Dear Ingrid,

The inverters of a wordline turn-on path can be skewed alternately: one stage for a fast falling output, the next for a fast rising output, and so on up to the wordline, which rises when it turns on. The resistance ratio of PMOS to NMOS and the skew of such a path can be inferred from measured delays. Here is that task as a problem, followed by its solution and the way errors in the readings reach the answers.

\textbf{The problem.} Three inverters are laid out in a model 90 nm CMOS process. Inverter 0 is unskewed and has equal rising and falling delays. Inverter $u$ is skewed for a rising output, inverter $d$ for a falling output. In both skewed inverters the transistor that drives the critical edge keeps its width from inverter 0, and the other is shrunk by the same unknown factor $s<1$. Each inverter drives $h$ identical copies of itself. The table gives the delays $t_0$, $t_u$ and $t_d$ of the critical edges, and the delay $t_r$ of the opposite edge, a falling output, of inverter $u$. The readings are made for this exercise. They are rounded to 0.1 ps, and each has an independent standard uncertainty $\sigma=0.1$ ps, rounding included.

\begin{center}
\begin{tabular}{ccccc}
\hline
$h$ & $t_0$ (ps) & $t_u$ (ps) & $t_d$ (ps) & $t_r$ (ps)\\
\hline
2 & 18.1 & 13.7 & 8.8 & 55.2\\
4 & 29.9 & 23.1 & 14.5 & 91.8\\
6 & 42.0 & 32.1 & 20.3 & 128.7\\
8 & 54.1 & 41.4 & 26.2 & 165.3\\
\hline
\end{tabular}
\end{center}

Find $s$ and the ratio $\mu>1$ of PMOS to NMOS resistance at equal width, with their uncertainties. Then find the logical effort of a skewed pair on its critical edge, and what the skew does to the turn-on and turn-off delays of a path.

\textbf{The model.} The input is a step. A conducting transistor is a constant resistance, $\rho/w$ for an NMOS of width $w$ and $\mu\rho/w$ for a PMOS of that width. A transistor that is off carries no current. Both types have gate capacitance $c$ per width. Delay is counted from the input step to the moment when the output has covered half the supply voltage. For a resistance $R$ and a load $C$, the remaining voltage difference $V$ obeys $C\,dV/dt=-V/R$, so that
\begin{equation}
t=RC\int_{V_0/2}^{V_0}\frac{dV}{V}=RC\ln 2 .
\label{eq:rc}
\end{equation}

Inverter 0 has an NMOS of width $w$ and a PMOS of width $\mu w$. Each edge then sees the resistance $\rho/w$, and the input capacitance is $cw(1+\mu)$. Inverter $u$ keeps the PMOS at $\mu w$ and has an NMOS of width $sw$. Inverter $d$ keeps the NMOS at $w$ and has a PMOS of width $s\mu w$. Their critical edges still see $\rho/w$, while their input capacitances are $cw(\mu+s)$ and $cw(1+s\mu)$.

The load is $hC_{\mathrm{in}}$ plus the inverter's own output capacitance, which does not depend on $h$. Delay is therefore linear in $h$. The slopes of the three critical edges are
\begin{equation}
a_0=\kappa(1+\mu),\qquad a_u=\kappa(\mu+s),\qquad a_d=\kappa(1+s\mu),\qquad \kappa=\rho c\ln 2 .
\label{eq:slopes}
\end{equation}

The logical effort of an edge is the input capacitance of the gate divided by that of an unskewed inverter with the same resistance on that edge. It equals the ratio of slopes:
\begin{equation}
g_u=\frac{a_u}{a_0}=\frac{\mu+s}{1+\mu},\qquad
g_d=\frac{a_d}{a_0}=\frac{1+s\mu}{1+\mu}.
\label{eq:g}
\end{equation}
The efforts of successive stages multiply, so the pair has the critical-edge effort
\begin{equation}
G=g_ug_d=\frac{(\mu+s)(1+s\mu)}{(1+\mu)^2},\qquad
\lim_{s\to0}G=\frac{\mu}{(1+\mu)^2}.
\label{eq:G}
\end{equation}

On the opposite edge of inverter $u$ the shrunk NMOS does the work, with resistance $\rho/(sw)$. The load is unchanged, so the whole delay is longer by $1/s$ than on the critical edge, and so is its slope:
\begin{equation}
a_r=\frac{a_u}{s}.
\label{eq:ar}
\end{equation}
The same factor holds for inverter $d$, whose shrunk PMOS has resistance $\rho/(sw)$ too.

\textbf{Why the pair alone is not enough.} The two efforts have the sum $1+s$ and the difference $(1-s)(\mu-1)/(\mu+1)$. From $4g_ug_d=(g_u+g_d)^2-(g_u-g_d)^2$ it follows that
\begin{equation}
G=\frac14\left[(1+s)^2-(1-s)^2\left(\frac{\mu-1}{\mu+1}\right)^2\right].
\label{eq:sym}
\end{equation}
A measured $G$ is one equation for two unknowns. Even with $s$ known, it cannot tell $\mu$ from $1/\mu$, since that exchange reverses the sign of the squared fraction. The separate stages remove both ambiguities.

\textbf{Inversion.} The sum of the efforts gives $s$ directly. For $\mu$, subtract each effort from one: $1-g_u=(1-s)/(1+\mu)$ and $1-g_d=\mu(1-s)/(1+\mu)$. Their ratio is free of $s$. In terms of slopes,
\begin{equation}
s=\frac{a_u+a_d}{a_0}-1,\qquad
\mu=\frac{a_0-a_d}{a_0-a_u}.
\label{eq:inv}
\end{equation}

The slopes come from least squares with a free intercept, so the inverters' own output capacitances need not be known:
\begin{equation}
a=\frac{1}{S}\sum_i(h_i-\bar h)\,t_i,\qquad
S=\sum_i(h_i-\bar h)^2,\qquad
\sigma_a=\frac{\sigma}{\sqrt S}.
\label{eq:ls}
\end{equation}
The last formula follows because the $t_i$ are independent and enter with weights $(h_i-\bar h)/S$, whose squares add up to $1/S$. Here $S=20$ and $\sigma_a=0.0224$ ps. The slopes are
\begin{equation}
a_0=6.005,\quad a_u=4.605,\quad
a_d=2.900,\quad a_r=18.360\quad\mathrm{ps}.
\label{eq:slopevals}
\end{equation}

The scatter about the lines tests the stated $\sigma$. Four lines through four points each leave 8 degrees of freedom. For Gaussian errors the sum of squared residuals over $\sigma^2$ then has mean 8 and standard deviation 4. The table gives 8.2, within one standard deviation of the mean.

Put into (\ref{eq:inv}), the first three slopes give
\begin{equation}
s=0.250,\qquad \mu=2.22.
\label{eq:values}
\end{equation}

\textbf{How the errors carry through.} The differentials of (\ref{eq:inv}) are
\begin{equation}
ds=\frac{da_u+da_d-(1+s)\,da_0}{a_0},\qquad
d\mu=\frac{\mu\,da_u-da_d-(\mu-1)\,da_0}{a_0-a_u}.
\label{eq:diff}
\end{equation}
The three slopes come from separate readings and have the same standard uncertainty $\sigma_a$. To first order in the errors, their squared contributions add. With $a_0-a_u=a_0(1-s)/(1+\mu)$ this gives
\begin{equation}
\sigma_s=\frac{\sigma_a}{a_0}\sqrt{2+(1+s)^2},\qquad
\sigma_\mu=\frac{\sigma_a}{a_0}\,\frac{1+\mu}{1-s}\sqrt{2(1-\mu+\mu^2)} .
\label{eq:sig}
\end{equation}
Hence
\begin{equation}
s=0.250\pm0.007,\qquad
\mu=2.22\pm0.04.
\label{eq:final}
\end{equation}

The factor $1/(1-s)$ says that a weak skew measures $\mu$ badly. At $s=1$ all three inverters are the same and their slopes contain no information on $\mu$.

The coefficients in (\ref{eq:diff}) also show where further readings pay. For $\mu>1$ the largest coefficient in $d\mu$ is that of $a_u$. It supplies the share $\mu^2/[2(1-\mu+\mu^2)]$ of the variance, here 66 per cent. If you want a better $\mu$, repeat the rising-output series first. For $s$ the largest coefficient belongs to $a_0$.

Since both results use the same slopes, their errors are correlated. Multiplying the coefficients in (\ref{eq:diff}) pairwise gives
\begin{equation}
\mathrm{cov}(s,\mu)=\frac{\sigma_a^2(\mu-1)(2+s)}{a_0(a_0-a_u)},
\label{eq:cov}
\end{equation}
and the correlation coefficient is 0.53. Anything computed from $s$ and $\mu$ together has to include it, or be propagated from the slopes.

Two kinds of systematic error drop out. A constant offset in all delays of a series shifts its intercept and leaves its slope unchanged. A common scale error of the time base multiplies all slopes by one factor, which cancels in (\ref{eq:inv}).

\textbf{Wire load, and the opposite edge as a test.} Suppose that the wire to each copy adds a capacitance $C_w$, the same for all three inverters, and that their reference width $w$ is the same. Each critical slope then grows by the same amount $\delta=(\rho/w)C_w\ln2$. The differences in the formula for $\mu$ do not notice this. The formula for $s$ does. With $\varepsilon=\delta/a_0$, where $a_0$ is the slope without wire, it returns
\begin{equation}
s_{\mathrm{app}}=\frac{s+\varepsilon}{1+\varepsilon}
\label{eq:wire}
\end{equation}
in place of $s$. This is too large for every $s<1$.

The opposite edge has no such bias. It drives the same load, wire included, through a resistance larger by $1/s$, so that $a_u/a_r=s$ still holds. From the readings,
\begin{equation}
s_r=\frac{a_u}{a_r}=0.2508\pm0.0013,\qquad
\sigma_{s_r}=s_r\sigma_a\sqrt{\frac1{a_u^2}+\frac1{a_r^2}} .
\label{eq:sr}
\end{equation}
This estimate has the smaller uncertainty of the two. I keep it out of the fit so that it can test the fit. Solving (\ref{eq:wire}) for the wire fraction gives
\begin{equation}
\varepsilon=\frac{s_{\mathrm{app}}-s_r}{1-s_{\mathrm{app}}} .
\label{eq:eps}
\end{equation}
For its uncertainty, note that $a_u$ enters both estimates of $s$. The difference $\Delta=s_{\mathrm{app}}-s_r$ has
\begin{equation}
\sigma_\Delta=\sigma_a\left[\frac{1+(1+s_{\mathrm{app}})^2}{a_0^2}
+\left(\frac1{a_0}-\frac1{a_r}\right)^2+\frac{a_u^2}{a_r^4}\right]^{1/2},
\label{eq:sdelta}
\end{equation}
where $a_0$, $a_u$ and $a_r$ are now the measured slopes. To first order about $\Delta=0$, $\sigma_\varepsilon=\sigma_\Delta/(1-s_{\mathrm{app}})$. The result is $\varepsilon=(-0.1\pm0.9)$ per cent. The readings are consistent with no wire load, and I use the values in (\ref{eq:final}) below.

\textbf{Effort of the pair.} The product $G=a_ua_d/a_0^2$ needs no detour through $s$ and $\mu$. Its relative uncertainty is
\begin{equation}
\frac{\sigma_G}{G}=\sigma_a\sqrt{\frac1{a_u^2}+\frac1{a_d^2}+\frac4{a_0^2}} ,
\label{eq:sG}
\end{equation}
which gives $G=0.370\pm0.004$. Formula (\ref{eq:G}) with $s$ and $\mu$ from (\ref{eq:inv}) gives the same $G$, and with the covariance (\ref{eq:cov}) the same uncertainty.

The limit of vanishing $s$ follows from $\mu$ alone:
\begin{equation}
G_0=\frac{\mu}{(1+\mu)^2}=0.214\pm0.002,\qquad
\frac{\sigma_{G_0}}{G_0}=\frac{\mu-1}{\mu+1}\,\frac{\sigma_\mu}{\mu} .
\label{eq:G0}
\end{equation}
The factor $(\mu-1)/(\mu+1)$ is below one, so the limit is known with a smaller relative uncertainty than $\mu$ itself.

\textbf{What the path gains and pays.} Take $2n$ skewed inverters in a row, alternately $d$ and $u$, without side branches. Let $H$ be the ratio of the final load to the input capacitance of the first stage. Each stage is scaled as a whole, with its own output capacitance proportional to its width. The delay due to that capacitance then does not depend on the scaling, and the rest, the effort delay, is $a_0\sum_i g_ih_i$, where $h_i$ is the load of stage $i$ divided by its input capacitance. The product of all $g_ih_i$ is fixed at $G^nH$. By the inequality of arithmetic and geometric means, the sum is smallest when all terms are equal:
\begin{equation}
D_{\mathrm{on}}=2n\,a_0\left(G^nH\right)^{1/2n}=2n\,a_0\sqrt G\,H^{1/2n}.
\label{eq:path}
\end{equation}
An unskewed path with the same $n$ and $H$ has $G=1$. Skewing therefore multiplies the turn-on effort delay by $\sqrt G$, whatever the values of $n$ and $H$. Here
\begin{equation}
\sqrt G=0.609\pm0.004,
\label{eq:gain}
\end{equation}
and the limit $s\to0$ would give $\sqrt{G_0}=0.463$.

Turning the wordline off uses the opposite edge in every stage. With the sizes kept, each effort delay is longer by $1/s$. Compared with the unskewed path, the turn-off effort delay is multiplied by
\begin{equation}
K=\frac{\sqrt G}{s}=\frac{\sqrt{a_ua_d}}{a_u+a_d-a_0} .
\label{eq:K}
\end{equation}
This exceeds one for every $s<1$, because $g_u/s=(\mu+s)/(s\mu+s)$ and $g_d/s=(1+s\mu)/(s+s\mu)$ both do. Differentiating with respect to the slopes and using $a_u+a_d-a_0=sa_0$, one finds
\begin{equation}
\frac{\sigma_K}{K}=\sigma_a\left[\frac1{(sa_0)^2}
+\left(\frac1{2a_u}-\frac1{sa_0}\right)^2
+\left(\frac1{2a_d}-\frac1{sa_0}\right)^2\right]^{1/2},
\label{eq:sK}
\end{equation}
and the readings give $K=2.44\pm0.05$.

What does a stronger skew gain at turn-on, and what does it cost at turn-off? The plot shows the factors $\sqrt G$ and $K$ on the two effort delays against $s$, with the resistance ratio held at $\mu=2.22$ and the measured $s=0.250$ marked. Both start from one at $s=1$, but as $s$ is reduced, $K$ climbs ever more steeply while $\sqrt G$ falls only modestly.

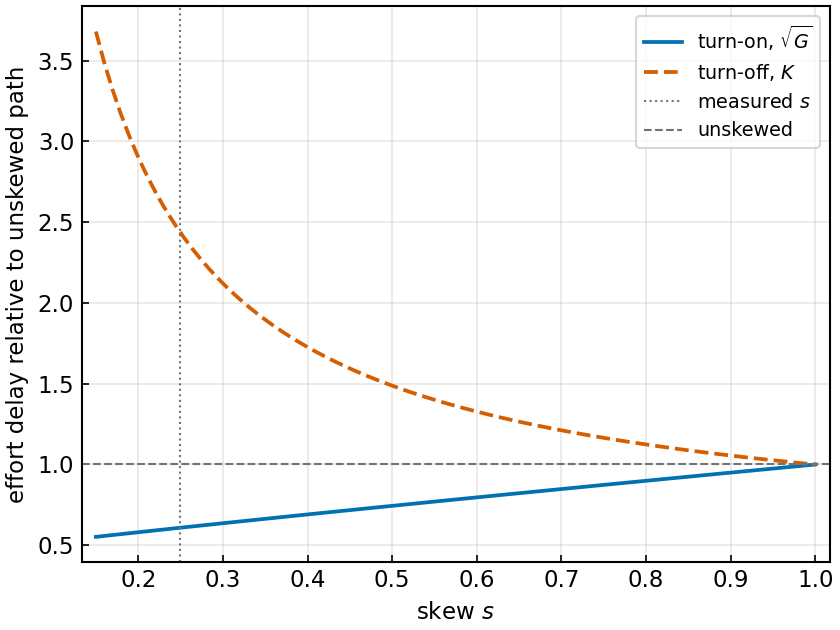

So the table fixes the skew at $s=0.250\pm0.007$ and the resistance ratio at $\mu=2.22\pm0.04$. In a path built from these inverters, the effort delay falls to 61 per cent of its unskewed value when the wordline turns on, and rises to 2.4 times that value when it turns off.

Yours,

Martin